# Inertia and noise correlation time in the white-noise limit

## Model and conventions

A particle of mass $m$ moves along $x$ with a constant friction coefficient $\gamma$. It feels a static force $\gamma f(x)$, thermal white noise at temperature $T$, and a random force $\gamma g(x)\eta(t)$ whose amplitude depends on position. The noise $\eta$ is an Ornstein–Uhlenbeck process with correlation time $\tau$. With the velocity relaxation time $\tau_m=m/\gamma$ and the diffusion coefficient $D=k_BT/\gamma$, the equations of motion are

$$
\begin{aligned}
dx&=v\,dt,\\
\tau_m\,dv&=\left[-v+f(x)+g(x)\eta\right]dt+\sqrt{2D}\,dB,\\
\tau\,d\eta&=-\eta\,dt+dW.
\end{aligned}\tag{1}
$$

Here $W$ and $B$ are independent standard Wiener processes, and stochastic differentials are read in the Itô sense. Primes denote $d/dx$, angle brackets denote ensemble averages, and $\|Y\|_p=\langle|Y|^p\rangle^{1/p}$. Setting $f=0$ and $D=0$ leaves $m\ddot x=-\gamma\dot x+\gamma g(x)\eta$.

Problems 1 to 5 rest on three premises.

- **P1.** The functions $f$, $f'$, $g$, $g'$ and $g''$ are continuous and bounded.
- **P2.** The particle starts at $x(0)=x_0$ with $v(0)=0$, and $\eta$ is stationary.
- **P3.** In the *joint limit*, $\tau$ and $\tau_m$ are both proportional to a parameter $\varepsilon\to0$. Their ratio stays fixed, as do $\gamma$, $f$, $g$ and $D$.

We will show that in this limit $x(t)$ converges to the solution $X(t)$ of the Itô equation

$$
dX=\left[f+\alpha\,gg'\right]dt+g\,dW+\sqrt{2D}\,dB,\qquad \alpha=\frac{\tau}{2(\tau+\tau_m)},\tag{2}
$$

with the coefficients evaluated at $X$ and with $X(0)=x_0$.

## Problem 1. The noise and the evaluation point

(a) Find the correlation function of $\eta$ and show that it has unit intensity.

(b) Let $X$ be an Itô process with noise terms $g(X)\,dW+\sqrt{2D}\,dB$. Define an integral of $g$ against $W$ by evaluating $g$ at the point $X_i+a\,\Delta X_i$ of each time step, with $0\le a\le1$. Relate it to the Itô integral.

### Solution

(a) The stationary solution of the last line of (1) is

$$
\eta(t)=\frac1\tau\int_{-\infty}^t e^{-(t-s)/\tau}\,dW(s).
$$

It is Gaussian with zero mean. The Itô isometry gives

$$
C(s)=\langle\eta(t)\eta(t+s)\rangle=\frac{e^{-|s|/\tau}}{2\tau},\qquad \int_{-\infty}^{\infty}C(s)\,ds=1.\tag{3}
$$

The area under $C$ is independent of $\tau$, so $C$ tends to a delta function as $\tau\to0$. The variance $1/(2\tau)$ diverges in that limit, and $\|\eta\|_p=O(\varepsilon^{-1/2})$ for every finite $p$. The dimension of $\eta$ is $\text{time}^{-1/2}$, and $g^2$ has the dimension of a diffusion coefficient.

(b) Expand one term of the sum:

$$
g(X_i+a\,\Delta X_i)\,\Delta W_i=g(X_i)\,\Delta W_i+a\,g'(X_i)\,\Delta X_i\,\Delta W_i+\dots
$$

As the steps shrink, the sum of $(\Delta W_i)^2$ tends to the elapsed time, while the sums of $\Delta B_i\,\Delta W_i$, of $\Delta t\,\Delta W_i$ and of the higher terms tend to zero. Hence $\Delta X_i\,\Delta W_i$ contributes $g\,dt$, and

$$
\sum_i g(X_i+a\,\Delta X_i)\,\Delta W_i\;\to\;\int g\,dW+a\int gg'\,dt.\tag{4}
$$

The choice $a=0$ defines the Itô integral and $a=1/2$ the Stratonovich integral. A drift $\alpha gg'$ in an Itô equation is therefore equivalent to evaluating the noise amplitude at the fraction $a=\alpha$ of each step.

## Problem 2. The fast variables at a frozen position

Hold $x$ fixed in the last two lines of (1), so that $f$ and $g$ are constants. Find the stationary values of $\langle\eta^2\rangle$, $\langle v\eta\rangle$ and the variance of $v$.

### Solution

Define the reduced time $\theta$ by

$$
\frac1\theta=\frac1\tau+\frac1{\tau_m},\qquad\text{so that}\qquad \frac{\theta}{\tau_m}=\frac{\tau}{\tau+\tau_m}=2\alpha .
$$

Itô's formula applied to $\eta^2$ gives

$$
d(\eta^2)=\left[-\frac{2\eta^2}{\tau}+\frac1{\tau^2}\right]dt+\frac{2\eta}{\tau}\,dW.\tag{5}
$$

The product $v\eta$ has no second-order Itô term, because $v$ is driven by $B$ and $\eta$ by the independent process $W$:

$$
d(v\eta)=\left[-\frac{v\eta}{\theta}+\frac{f\eta+g\eta^2}{\tau_m}\right]dt+\frac{v}{\tau}\,dW+\frac{\sqrt{2D}\,\eta}{\tau_m}\,dB.\tag{6}
$$

Neither step differentiates $f$ or $g$, so (5) and (6) also hold when $x$ moves.

In the stationary state the mean of each drift vanishes. Equation (5) returns $\langle\eta^2\rangle=1/(2\tau)$. Equation (6), with $\langle\eta\rangle=0$, gives $\langle v\eta\rangle=(\theta/\tau_m)\,g\langle\eta^2\rangle$. The velocity equation gives $\langle v\rangle=f$, and Itô's formula for $v^2$ gives $\langle v^2\rangle=f\langle v\rangle+g\langle v\eta\rangle+D/\tau_m$. Together,

$$
\langle v\eta\rangle=\frac{g}{2(\tau+\tau_m)},\qquad \operatorname{Var}v=\frac{g^2}{2(\tau+\tau_m)}+\frac{D}{\tau_m}.\tag{7}
$$

The cross-correlation also follows from the response of the velocity, which weights the force applied a time $s$ earlier by $e^{-s/\tau_m}/\tau_m$:

$$
\langle v\eta\rangle=\frac{g}{\tau_m}\int_0^\infty e^{-s/\tau_m}\,C(s)\,ds=\frac{g}{2(\tau+\tau_m)}.
$$

A velocity that followed the force instantly would give $g\langle\eta^2\rangle=g/(2\tau)$. Inertia reduces this value by the factor $\tau/(\tau+\tau_m)$.

## Problem 3. Where the drift comes from

Let $x$ move again.

(a) Show that $\|v\|_p=O(\varepsilon^{-1/2})$, uniformly in time.

(b) Find a variable $y$ that differs from $x$ by $O(\varepsilon^{1/2})$ and whose differential contains no diverging term. Evaluate its drift with the averages of Problem 2.

### Solution

(a) Integrating the velocity equation with $v(0)=0$ gives

$$
v(t)=\frac1{\tau_m}\int_0^t e^{-(t-s)/\tau_m}\left[f+g\eta\right]ds+\frac{\sqrt{2D}}{\tau_m}\int_0^t e^{-(t-s)/\tau_m}\,dB(s).
$$

The kernel of the first integral has total weight below one. By Minkowski's inequality and P1, the $p$-norm of that term is at most $\sup|f|+\sup|g|\,\|\eta\|_p$. The second term is Gaussian with variance at most $D/\tau_m$. Both norms are $O(\varepsilon^{-1/2})$.

Hölder's inequality now gives a counting rule for products. Each factor $v$ or $\eta$ counts as $\varepsilon^{-1/2}$, each factor $\tau$, $\tau_m$ or $\theta$ counts as $\varepsilon$, and bounded functions of $x$ count as one.

(b) Adding $\tau_m\,dv$ to $dx$ cancels the diverging term $v\,dt$ and leaves $g\eta\,dt$. Since $x$ is differentiable in time, the ordinary product rule gives

$$
d(\tau g\eta)=\tau g'v\eta\,dt-g\eta\,dt+g\,dW,
$$

which cancels $g\eta\,dt$ in turn. We therefore define

$$
y=x+\tau_m v+\tau g(x)\eta .\tag{8}
$$

By the counting rule $y-x=O(\varepsilon^{1/2})$, and the sum of the three differentials is

$$
dy=\left[f+\tau g'\,v\eta\right]dt+g\,dW+\sqrt{2D}\,dB.\tag{9}
$$

The term $\tau g'v\eta$ counts as $\varepsilon^0$, so the counting rule does not remove it. Replacing $v\eta$ by its frozen-position mean (7) gives

$$
\tau g'\langle v\eta\rangle=\frac{\tau}{2(\tau+\tau_m)}\,gg'=\alpha\,gg'.
$$

This is the drift in (2). It arises because the particle moves along the gradient of $g$ with a velocity that is correlated with the present value of the noise. Problem 4 justifies the replacement of $v\eta$ by its mean.

## Problem 4. Proof of the limit

Write $h=gg'$. Add terms to $y$ so that the fluctuating drift $\tau g'v\eta$ is replaced by $\alpha h$ plus terms that vanish with $\varepsilon$. Then show that $\langle(x-X)^2\rangle=O(\varepsilon)$ on any fixed interval $0\le t\le t_1$.

### Solution

The drift of $v\eta$ in (6) contains $-v\eta/\theta$, so the term $\tau\theta g'v\eta$ produces the required cancellation. Using $\theta/\tau_m=2\alpha$,

$$
\begin{aligned}
d(\tau\theta g'v\eta)={}&\left[-\tau g'v\eta+2\alpha\tau h\eta^2+2\alpha\tau g'f\eta+\tau\theta g''v^2\eta\right]dt\\
&+\theta g'v\,dW+2\alpha\tau g'\eta\,\sqrt{2D}\,dB.
\end{aligned}
$$

This introduces a new term of order one, $2\alpha\tau h\eta^2$. Equation (5) shows how to cancel it:

$$
d(\alpha\tau^2h\eta^2)=\left[-2\alpha\tau h\eta^2+\alpha h+\alpha\tau^2h'v\eta^2\right]dt+2\alpha\tau h\eta\,dW.
$$

The term $\alpha h$ that remains contains no fast variable. Define

$$
z=x+\tau_m v+\tau g\eta+\tau\theta g'v\eta+\alpha\tau^2h\eta^2.\tag{10}
$$

Adding the two differentials to (9) gives

$$
dz=\left[f+\alpha h+R_0\right]dt+\left[g+R_1\right]dW+\sqrt{2D}\left[1+R_2\right]dB,\tag{11}
$$

where

$$
\begin{aligned}
R_0&=2\alpha\tau g'f\eta+\tau\theta g''v^2\eta+\alpha\tau^2h'v\eta^2,\\
R_1&=\theta g'v+2\alpha\tau h\eta,\\
R_2&=2\alpha\tau g'\eta .
\end{aligned}
$$

By P1, every function of $x$ in these expressions is bounded, including $h'=g'^2+gg''$. The counting rule then makes $R_0$, $R_1$, $R_2$ and $z-x$ all $O(\varepsilon^{1/2})$ in the norm $\|\cdot\|_2$.

Integrate (11) and solve for $x$:

$$
x(t)=x_0+\int_0^t(f+\alpha h)\,ds+\int_0^t g\,dW+\sqrt{2D}\,B(t)+\mathcal R(t).
$$

The remainder $\mathcal R$ collects the values of $z-x$ at both ends and the integrals of $R_0$, $R_1$ and $R_2$. The Cauchy–Schwarz inequality for the time integral and the Itô isometry for the stochastic integrals give $\langle\mathcal R^2\rangle\le c\,\varepsilon$ for $t\le t_1$ and small $\varepsilon$, with a constant $c$ independent of $\varepsilon$.

Now subtract the integral form of (2), driven by the same $W$ and $B$, and set $\Delta(t)=\langle(x-X)^2\rangle$. Let $\Lambda_1$ and $\Lambda_2$ be Lipschitz constants of $f+\alpha h$ and of $g$, which exist by P1. The square of a sum of three terms is at most three times the sum of their squares, so

$$
\Delta(t)\le3c\,\varepsilon+3\left(t_1\Lambda_1^2+\Lambda_2^2\right)\int_0^t\Delta(s)\,ds.
$$

Grönwall's inequality yields

$$
\Delta(t)\le3c\,\varepsilon\,\exp\!\left[3\left(t_1\Lambda_1^2+\Lambda_2^2\right)t\right].\tag{12}
$$

Thus $x$ converges to $X$ in mean square, which proves (2) under P1 to P3. The thermal noise enters the limit as an additive term and leaves $\alpha$ unchanged.

## Problem 5. Between Itô and Stratonovich

(a) Find the range of $\alpha$ and identify its two ends.

(b) Express the departure from the Stratonovich drift through the kinetic energy of the particle.

(c) Find the stationary density of (2) with zero probability current, taking $Q(x)=g^2+2D$ to be positive and the density to be normalisable.

### Solution

(a) The coefficient depends on the two times through their ratio:

$$
\alpha=\frac{1}{2\,(1+\tau_m/\tau)}.
$$

It falls monotonically from $1/2$ to $0$ as $\tau_m/\tau$ grows. By (4), the limiting equation takes the following forms.

| Ratio of the times | $\alpha$ | Reading of $g\,dW$ without an added drift |
|---|---|---|
| $\tau_m/\tau\to0$ | $1/2$ | Stratonovich |
| $\tau_m=\tau$ | $1/4$ | evaluation at a quarter of the step |
| $\tau_m/\tau\to\infty$ | $0$ | Itô |

Wherever $gg'\neq0$, the statement that both times are short therefore does not fix the drift: their ratio must be given as well.

(b) By (7), the kinetic energy of the velocity fluctuations at a frozen position is

$$
E_k(x)=\frac m2\operatorname{Var}v=\frac{\gamma\tau_m\,g^2}{4(\tau+\tau_m)}+\frac{k_BT}{2}.
$$

Its gradient is $E_k'=\gamma\,(1/2-\alpha)\,gg'$, and so

$$
\alpha\,gg'=\frac12\,gg'-\frac{E_k'}{\gamma}.\tag{13}
$$

Inertia adds to the Stratonovich drift the effect of a force $-E_k'$, directed towards lower kinetic energy. This force vanishes for $\tau_m/\tau\to0$ and cancels the Stratonovich drift for $\tau_m/\tau\to\infty$.

(c) Since $gg'=Q'/2$, the Fokker–Planck equation of (2) is

$$
\partial_tp=-\partial_xJ,\qquad J=\left(f+\frac{\alpha}{2}Q'\right)p-\frac12\,\partial_x(Qp).
$$

Setting $J=0$ and dividing by $Qp/2$ gives $(\ln Qp)'=2f/Q+\alpha Q'/Q$. Hence

$$
p(x)\propto Q(x)^{\alpha-1}\exp\int^x\frac{2f(s)}{Q(s)}\,ds.\tag{14}
$$

The densities for two values $\alpha_2>\alpha_1$ have a ratio proportional to $Q^{\alpha_2-\alpha_1}$. Raising $\tau/\tau_m$ therefore moves probability towards the regions of stronger noise.

## Problem 6. A harmonic trap with a linear noise amplitude

Take $f=-\kappa x$ and $g=b\,(L+x)$, with positive constants $\kappa$, $b$ and $L$ and with $b^2<\kappa$. These functions are unbounded, so (12) does not cover them and the limit needs its own derivation.

(a) Find the stationary mean position predicted by (2).

(b) Find the mean position from the full system (1) at finite $\tau$ and $\tau_m$. Take as premises that $b^2\tau\le1/2$ and that the system is in a stationary state with finite second moments of $x$ and $v$. Show that the result tends to that of (a) in the joint limit.

### Solution

(a) The Itô integrals have zero mean, so

$$
\frac{d\langle X\rangle}{dt}=-\kappa\langle X\rangle+\alpha b^2\left(L+\langle X\rangle\right).
$$

Because $\alpha b^2<\kappa$, the mean relaxes to

$$
\langle X\rangle=L\,\frac{\alpha b^2}{\kappa-\alpha b^2}.\tag{15}
$$

(b) The variable $u=\sqrt{2\tau}\,\eta$ is a standard normal variable. The probabilists' Hermite polynomials satisfy

$$
\frac{d^2He_n}{du^2}-u\,\frac{dHe_n}{du}=-n\,He_n,\qquad u\,He_n=He_{n+1}+n\,He_{n-1}.
$$

By the first relation and Itô's formula, $He_n(u)$ has the drift $-(n/\tau)He_n$. Define $G_n=\langle(L+x)He_n\rangle$, $V_n=\langle vHe_n\rangle$ and $\lambda=b/\sqrt{2\tau}$. Using the second relation and $\langle He_n\rangle=\delta_{n0}$, we obtain from (1)

$$
\begin{aligned}
\dot G_n&=V_n-\frac n\tau\,G_n,\\
\tau_m\dot V_n&=-\left(1+\frac{n\tau_m}{\tau}\right)V_n-\kappa\left(G_n-L\delta_{n0}\right)+\lambda\left(G_{n+1}+nG_{n-1}\right).
\end{aligned}
$$

The temperature does not appear in these equations. In the stationary state $V_n=nG_n/\tau$, which leaves

$$
K_nG_n-\kappa L\,\delta_{n0}=\lambda\left(G_{n+1}+nG_{n-1}\right),\qquad K_n=\kappa+\frac n\tau+\frac{n^2\tau_m}{\tau^2}.\tag{16}
$$

At large $n$ the dominant solutions of this recurrence have $G_{n+1}/G_n\sim K_n/\lambda$, which grows as $n^2$. The Cauchy–Schwarz bound $G_n^2\le n!\,\langle(L+x)^2\rangle$ excludes them. The moments thus form the minimal solution, whose ratios are given by the continued fraction of the recurrence (Pincherle's theorem).

Put $\Sigma_n=\lambda G_n/G_{n-1}$. The equations with $n\ge1$ give the continued fraction, and the equation with $n=0$ gives $G_0=\kappa L/(\kappa-\Sigma_1)$. Since $G_0=L+\langle x\rangle$,

$$
\Sigma_n=\frac{n\lambda^2}{K_n-\Sigma_{n+1}},\qquad \langle x\rangle=L\,\frac{\Sigma_1}{\kappa-\Sigma_1}.\tag{17}
$$

To bound the fraction, suppose that $0\le\Sigma_{n+1}\le b^2$. With $b^2\le1/(2\tau)$ and $K_n\ge n/\tau$, the denominator is at least $n/(2\tau)$, and therefore $0<\Sigma_n\le b^2$. By induction the bound holds for every truncation of the fraction, and hence for its limit.

Inserting $K_1=\kappa+1/(2\alpha\tau)$ and $\lambda^2=b^2/(2\tau)$ gives

$$
\Sigma_1=\frac{\alpha b^2}{1+2\alpha\tau\,(\kappa-\Sigma_2)},\qquad 0\le\Sigma_2\le b^2.\tag{18}
$$

In the joint limit the denominator tends to one, so $\Sigma_1\to\alpha b^2$ and (17) becomes (15). At finite $\tau$ the denominator lies between $1$ and $1+\kappa\tau$, because $\Sigma_2\le b^2<\kappa$ and $2\alpha<1$. The mean position at finite $\tau$ therefore lies below the limiting value (15).

## Problem 7. A levitated silica nanosphere with feedback noise

A silica nanosphere is levitated in a gas at 300 K, in a harmonic trap of stiffness $k=m\Omega^2$. A feedback loop reads its position without delay or readout noise and applies the force

$$
F_{\rm fb}=\sqrt{S_0}\,\left(1+\frac xL\right)\eta(t).
$$

The correlation time $\tau$ is adjustable, while the intensity $S_0$ is held fixed. All parameters in the table are assumed, so the results are those of this model sphere.

| Assumed parameter | Value |
|---|---|
| Radius $r_s$ | 100 nm |
| Density $\rho_s$ | 2000 kg/m³ |
| Velocity relaxation time $\tau_m$ | 1000 ns |
| Trap frequency $\Omega/2\pi$ | 10 kHz |
| Force-noise intensity at the trap centre, $S_0$ | 10⁻³¹ N² s |
| Feedback length $L$ | 1000 nm |

Assume a stationary state with finite second moments, as in Problem 6.

(a) Find the mean displacement in the Itô and Stratonovich readings.

(b) Find it for correlation times from 100 ns to 10000 ns, both from the joint limit and from the full dynamics.

(c) In the joint limit, find the correlation time at which the displacement is half its Stratonovich value. Find also the effect of doubling the mass at fixed $\gamma$, $k$, $S_0$ and $L$, for $\tau$ equal to 1000 ns.

### Solution

(a) The mass $m=4\pi r_s^3\rho_s/3$ is 8.38 × 10⁻¹⁸ kg. The friction coefficient $\gamma=m/\tau_m$ is then 8.38 × 10⁻¹² kg/s, and the stiffness is 3.31 × 10⁻⁸ N/m. With the feedback off, equipartition gives a thermal width $\sqrt{k_BT/k}$ of 354 nm.

Comparing the forces with those of Problem 6 gives

$$
\kappa=\frac k\gamma=\Omega^2\tau_m,\qquad b^2=\frac{S_0}{\gamma^2L^2}.
$$

The rate $\kappa$ is 3950 s⁻¹ and $b^2$ is 1420 s⁻¹, so $b^2<\kappa$. At the longest correlation time $b^2\tau$ is 0.0142, so the condition $b^2\tau\le1/2$ holds over the whole range.

The Itô reading, $\alpha=0$, gives no displacement. The Stratonovich reading, $\alpha=1/2$, gives $X_S=Lb^2/(2\kappa-b^2)$, which is 220 nm towards the side of stronger noise.

(b) The joint limit follows from (15) with $\alpha$ from (2), and the full dynamics from (17). Each $\Sigma_n$ increases with $\Sigma_{n+1}$, so starting the fraction from $\Sigma_5=0$ and from $\Sigma_5=b^2$ brackets the result. The two starting values agree to the digits shown.

| $\tau$ (ns) | $\alpha$ | Joint limit $\langle X\rangle$ (nm) | Full dynamics $\langle x\rangle$ (nm) |
|---|---|---|---|
| 100 | 0.0455 | 16.7 | 16.7 |
| 300 | 0.115 | 43.5 | 43.4 |
| 1000 | 0.250 | 99.2 | 99.0 |
| 3000 | 0.375 | 156.5 | 155.1 |
| 10000 | 0.455 | 196.2 | 189.3 |

The full result lies below the limit, as (18) requires. The relative gap is 0.20 % at $\tau=\tau_m$. It is 3.5 % in the last row, where $\kappa\tau$ has reached 0.0395.

Averaging the velocity equation in the stationary state gives $\langle F_{\rm fb}\rangle=k\langle x\rangle$. At $\tau=\tau_m$ the feedback thus exerts a mean force of 3.27 × 10⁻¹⁵ N, although $\eta$ has zero mean.

(c) Inserting $\alpha$ into (15) gives

$$
\langle X\rangle=\frac{Lb^2\tau}{(2\kappa-b^2)\,\tau+2\kappa\tau_m}=X_S\,\frac{\tau}{\tau+\tau_{1/2}},\qquad \tau_{1/2}=\frac{2\kappa\,\tau_m}{2\kappa-b^2}.
$$

The displacement is half its Stratonovich value at $\tau=\tau_{1/2}$, which is 1220 ns for the model sphere.

Doubling the mass at fixed $\gamma$, $k$, $S_0$ and $L$ leaves $\kappa$ and $b$ unchanged and doubles $\tau_m$. At a correlation time of 1000 ns, $\alpha$ drops from $1/4$ to $1/6$, and the displacement drops from 99.2 nm to 64.0 nm. The limiting equation (2) contains no acceleration term, yet the mass of the sphere sets its mean position through the ratio $\tau_m/\tau$.

How close does the sphere come to the Itô and Stratonovich readings as the correlation time is varied? The plot shows the mean displacement against $\tau$ for $\tau_m$ equal to 1000 ns and fixed $\gamma$, $k$, $S_0$ and $L$: the joint limit (15) rises from the Itô value of zero towards the Stratonovich value of 220 nm, and doubling the mass shifts this crossover to twice the correlation time. The full result (17) follows the limit through the crossover, but it passes through a maximum below $X_S$ and falls again as $\kappa\tau$ ceases to be small.

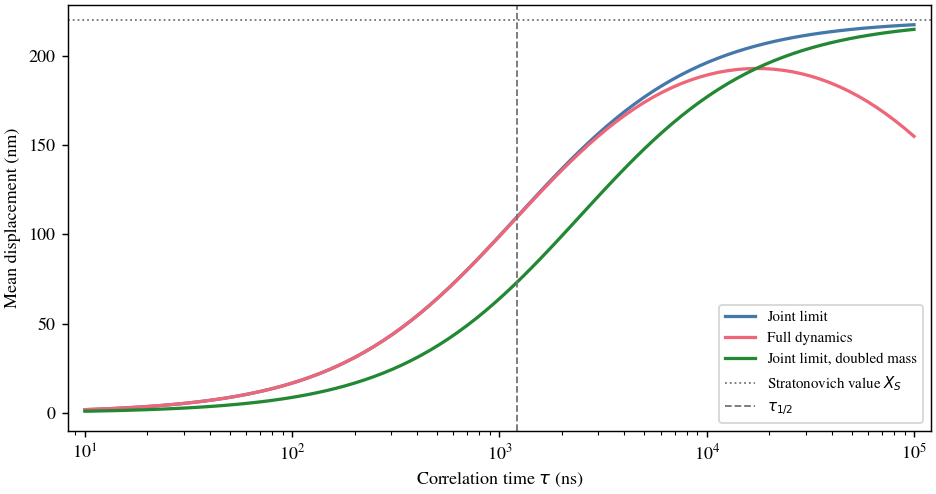

